Depletion under a hemispherical nanocontact: working notes

The depletion region under a small metal contact spreads in three dimensions. I want its radius R and the electric field at the metal as functions of the contact radius a, the donor density N_D and the band bending ψ_s. The result I derive is

ψ_s = (q N_D/(3ε)) [R³/a − 3R²/2 + a²/2].

I then take a far below the planar depletion width, where R approaches (3ε a ψ_s/(q N_D))^(1/3) and the contact field approaches ψ_s/a. At fixed ψ_s, this limiting field does not contain N_D.

1. Premises and conventions

I use SI equations, with q > 0 the elementary charge and r the distance from the centre of the contact.

P1. The n-type semiconductor fills the half-space z > 0, apart from a metal hemisphere r < a sunk into it. The metal is an equipotential.

P2. On the free surface z = 0, r > a, the normal component of the displacement vanishes, and the surface carries no charge.

P3. The semiconductor has a uniform, isotropic permittivity ε = ε_r ε₀.

P4. The charge density is +q N_D for a < r < R and zero for r > R. This is the depletion approximation with fully ionised donors, smeared into a continuous density, and a sharp hemispherical edge. Beyond the edge the field is zero.

P5. The potential φ rises from the metal to the neutral bulk by ψ_s = φ(R) − φ(a) > 0. An applied bias, if there is one, is already contained in ψ_s. When I vary N_D or a, I hold ψ_s fixed.

The radial field is E(r) = −dφ/dr, counted positive when it points outward. Since φ increases outward, E is negative. I write F = |E(a)| for the contact field.

2. Why the potential is radial

I try a potential that depends on r alone. Its derivative normal to the free surface is

∂φ/∂z = (dφ/dr)(z/r),

which is zero at z = 0. A radial potential therefore satisfies P2 without any further term.

It is also the solution for the given R. Suppose two potentials satisfy Poisson's equation in the shell, take the same values on r = a and r = R, and have zero normal derivative on the flat ring. Their difference u satisfies Laplace's equation. Green's identity gives

∫ |∇u|² dV = ∮ u (∂u/∂n) dA = 0,

because u vanishes on the two curved faces and ∂u/∂n vanishes on the flat one. Hence u is constant, and being zero on the curved faces it is zero everywhere in the shell. The radial solution also has to give zero field at r = R, which I now impose.

3. Field in the depleted shell

For a radial field, Gauss's law in differential form reads

d(r²E)/dr = (q N_D/ε) r².

I integrate from r to R and use E(R) = 0:

0 − r²E(r) = (q N_D/(3ε)) (R³ − r³),

E(r) = −(q N_D/(3ε)) (R³/r² − r).   (1)

At the metal the magnitude is

F = (q N_D/(3ε)) (R³/a² − a).   (2)

I check this against the total charge. The half-shell holds

n = (2π/3) N_D (R³ − a³)

donors. All their field lines end on the metal hemisphere of area 2πa², since none cross the free surface or the depletion edge. Gauss's law then requires 2πa² ε F = q n, which is (2) again.

4. Potential and the relation for R

Since dφ/dr = −E, the potential still to be climbed from r to the edge is

ψ(r) = φ(R) − φ(r) = (q N_D/(3ε)) ∫ from r to R of (R³/x² − x) dx.

The two parts of the integral are

∫ R³/x² dx = R³(1/r − 1/R) = R³/r − R²,

∫ x dx = (R² − r²)/2.

Subtracting the second from the first gives

ψ(r) = (q N_D/(3ε)) [R³/r − 3R²/2 + r²/2].   (3)

The edge conditions hold: at r = R the bracket is R² − 3R²/2 + R²/2 = 0, and its derivative −R³/r² + r is zero there too. Setting r = a gives the relation I wanted:

ψ_s = (q N_D/(3ε)) [R³/a − 3R²/2 + a²/2].   (4)

The energy of the conduction band edge, measured from its value in the neutral bulk, is qψ(r). Equation (3) is therefore also the barrier profile.

5. The planar width as a yardstick

For a flat contact with the same N_D, ε and ψ_s, the field magnitude falls linearly from q N_D W/ε at the metal to zero at depth W. The area under this triangle is the band bending:

ψ_s = q N_D W²/(2ε), so W = (2ε ψ_s/(q N_D))^(1/2).   (5)

The planar contact field is F_pl = q N_D W/ε = 2ψ_s/W.

I now measure lengths in units of a, with ρ = R/a and w = W/a. Dividing (4) by q N_D a²/(3ε) and using (5) turns its left side into 3w²/2. After doubling,

2ρ³ − 3ρ² + 1 = 3w².   (6)

The left side factorises:

(ρ − 1)² (2ρ + 1) = 3w².   (7)

Its derivative with respect to ρ is 6ρ(ρ − 1), which is positive for ρ > 1. The left side starts from zero at ρ = 1 and grows without bound, so each w > 0 gives one depletion radius R > a.

Equation (7) also compares the two geometries. For ρ > 1 the factor 2ρ + 1 exceeds 3, so (ρ − 1)² < w² and R − a < W. The hemispherical shell is thinner than the planar layer at the same ψ_s and N_D.

6. Solving the cubic

I shift the unknown to remove the quadratic term. With ρ = 1/2 + x,

2ρ³ − 3ρ² + 1 = 2x³ − 3x/2 + 1/2.

Equation (6) becomes

4x³ − 3x = 6w² − 1.   (8)

The left side is the triple-angle polynomial: 4cosh³θ − 3cosh θ = cosh 3θ. For 6w² − 1 ≥ 1, that is W ≥ a/√3, I set x = cosh θ and obtain

R = a [1/2 + cosh((1/3) arcosh(6W²/a² − 1))].   (9)

For 0 < W < a/√3, the same step with cosines gives

R = a [1/2 + cos((1/3) arccos(6W²/a² − 1))].   (10)

With arccos between 0 and π, the cosine in (10) lies between 1/2 and 1, so this is the root with R > a. At W = a/√3 both forms give R = 3a/2.

7. Contact radius far below the planar width

The natural large parameter is

s = (3w²/2)^(1/3) = (3W²/(2a²))^(1/3).

Inserting (5) gives

a s = (3ε a ψ_s/(q N_D))^(1/3) = R₀.   (11)

In terms of s, equation (6) reads

s³ = ρ³ − 3ρ²/2 + 1/2 = ρ³ [1 − 3/(2ρ) + 1/(2ρ³)].   (12)

As a/W → 0, s grows without bound. By (12), ρ must then grow without bound as well, and the square bracket tends to 1. Hence ρ/s → 1, or

R/R₀ → 1 as a/W → 0.   (13)

The statement is about a ratio. If a shrinks at fixed N_D and ψ_s, R₀ itself shrinks as a^(1/3), while R₀/a grows as a^(−2/3). From (5) and (11),

R₀/W = (3a/(2W))^(1/3),

so the depletion radius becomes small compared with W and large compared with a at the same time.

I also need to know how the limit is reached. In terms of s, equation (8) is x³ − 3x/4 = s³ − 1/4. I insert x = s + A/s + B/s² + …. The terms of order s give 3A − 3/4 = 0, so A = 1/4. The terms of order 1 give 3B = −1/4, so B = −1/12. Therefore

R/a = s + 1/2 + 1/(4s) − 1/(12s²) + ….   (14)

The leading correction to R₀ is an added length a/2.

8. The contact field in the same limit

I multiply (2) by a and subtract (4). The R³ terms cancel:

aF − ψ_s = (q N_D/(3ε)) (3R²/2 − 3a²/2).

Hence

F = ψ_s/a + q N_D (R² − a²)/(2ε a).   (15)

The first term is the field at a sphere of radius a held at a potential ψ_s below infinity in a charge-free dielectric. The second contains the doping. It is positive, so ψ_s/a is a lower bound on the contact field in this model.

The ratio of the second term to the first follows from ψ_s = q N_D a² s³/(3ε), which is (11) cubed and rearranged:

aF/ψ_s = 1 + 3(ρ² − 1)/(2s³).   (16)

Since ρ/s → 1, the last term vanishes as s → ∞, and

aF/ψ_s → 1 as a/W → 0.   (17)

This is the doping-independent limit F → ψ_s/a. From (14), ρ² = s² + s + …, and (16) becomes

aF/ψ_s = 1 + 3/(2s) + 3/(2s²) + ….   (18)

The first correction is proportional to N_D^(1/3), because s is proportional to N_D^(−1/3). If I want this first correction to equal a chosen fraction δ, I need s = 3/(2δ). With a/W = (3/(2s³))^(1/2), that means

a/W = (2/3) δ^(3/2).   (19)

For δ = 1/10 this gives a/W = 0.0211. The power 3/2 makes the condition on a/W stricter than a/W = δ when δ < 1.

9. What remains of the doping dependence

To follow the dependence on N_D between the planar and the small-contact regimes, I define the local exponent

m = d ln F/d ln N_D at fixed ψ_s, a and ε.

From aF/ψ_s = (ρ³ − 1)/s³ and s³ ∝ 1/N_D,

m = 1 − s³ [3ρ²/(ρ³ − 1)] dρ/d(s³).

Differentiating (12) gives d(s³)/dρ = 3ρ(ρ − 1). From (7), s³ = (ρ − 1)²(2ρ + 1)/2. Inserting both and using ρ³ − 1 = (ρ − 1)(ρ² + ρ + 1),

m = 1 − ρ(2ρ + 1)/(2(ρ² + ρ + 1)) = (ρ + 2)/(2(ρ² + ρ + 1)).   (20)

At ρ → 1 this is 1/2, the square-root law of the planar contact. For large ρ it falls as 1/(2ρ) and tends to zero. The sign of dm/dρ is that of

(ρ² + ρ + 1) − (ρ + 2)(2ρ + 1) = −(ρ² + 4ρ + 1),

which is negative, so m decreases steadily as the depletion region becomes larger relative to the contact.

The planar end also checks the factors in (2) and (4). For a ≫ W, I put ρ = 1 + η with small η. Equation (7) becomes η²(3 + 2η) = 3w², so η/w → 1 and (R − a)/W → 1. In (2), ρ³ − 1 = 3η + 3η² + η³, so the leading field is q N_D aη/ε, which approaches q N_D W/ε = F_pl.

10. Barrier shape and donor number

The limit also fixes the shape of the barrier close to the metal. Dividing (3) by (4), with r = y a,

ψ(r)/ψ_s = (ρ³/y − 3ρ²/2 + y²/2)/(ρ³ − 3ρ²/2 + 1/2).

At fixed y, ρ → ∞ gives

ψ(r)/ψ_s → 1/y = a/r.   (21)

The barrier has then fallen to half its height at r = 2a, a distance a from the metal. The contact radius sets this length.

The number of ionised donors has a doping-independent limit as well. The charge balance of section 3 gives n = 2πa² ε F/q, and with (17)

n/n₀ → 1, where n₀ = 2πε a ψ_s/q.   (22)

A lower donor density is compensated by a larger depleted volume. This is how the contact field can keep its value: the same charge has to terminate on the same metal area.

11. Illustration: Pt probe tip indented into n-GaAs

I model the indented part of the Pt tip as a hemisphere of radius a = 10 nm. Pt enters the calculation as the equipotential surface r = a. For GaAs at 300 K I take the static dielectric constant ε_r = 12.87 (compiled value, Rakita 2019). The band bending ψ_s = 0.8 V is an assumed parameter, so the lengths and fields below belong to this model junction. The donor density is N_D = 10¹⁶ cm⁻³.

The planar width from (5) is W = 337 nm, so a/W = 0.0296. The large parameter is s = 12.0.

Depletion radius:
– limiting form (11): R₀ = 120 nm
– full solution (9): R = 125 nm
– difference R − R₀ = 5.20 nm, to be compared with a/2 = 5 nm from (14)

Contact field:
– limiting form ψ_s/a = 8.00 × 10⁵ V/cm
– series (18) through 1/s²: 9.09 × 10⁵ V/cm
– full expression (2): F = 9.09 × 10⁵ V/cm
– planar contact, 2ψ_s/W: 4.74 × 10⁴ V/cm

The full contact field exceeds ψ_s/a by 13.6 per cent. It is 19.2 times the planar field at the same band bending. The half-shell contains n = 40.6 donors, against n₀ = 35.8 from the limit (22); P4 replaces these discrete charges by a continuous density.

To see the weak doping dependence, I raise N_D to 10¹⁷ cm⁻³ and keep a, ε_r and ψ_s. The planar width becomes 107 nm, the depletion radius R = 60.9 nm and the contact field F = 1.05 × 10⁶ V/cm. The contact field has grown by a factor of 1.16, while the planar field has grown by a factor of 3.16.

The mean exponent between the two dopings is ln(F₂/F₁)/ln(N₂/N₁) = 0.0643, where the subscripts 1 and 2 label the lower and the higher doping. It lies between the local values m = 0.0428 and m = 0.0916 that (20) gives at the two ends, as it must for an exponent that changes steadily.

The doping-independent limit (17) can be seen by plotting the full contact field (2) against N_D, with a = 10 nm, ε_r = 12.87 and ψ_s = 0.8 V held fixed, beside the limiting value ψ_s/a and the planar field 2ψ_s/W. Towards low doping F levels off at ψ_s/a, while the planar field keeps falling. Towards high doping F rises above the limit and its slope, the local exponent m of (20), increases.

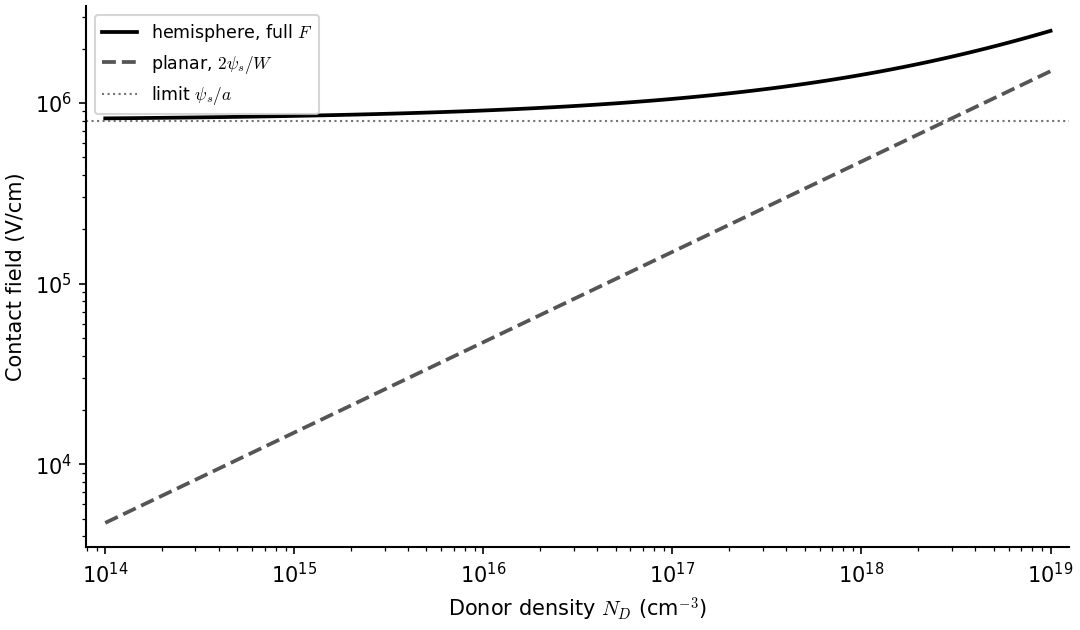

For the model tip at the lower doping, the result is therefore a depletion radius of 125 nm and a contact field of 9.09 × 10⁵ V/cm.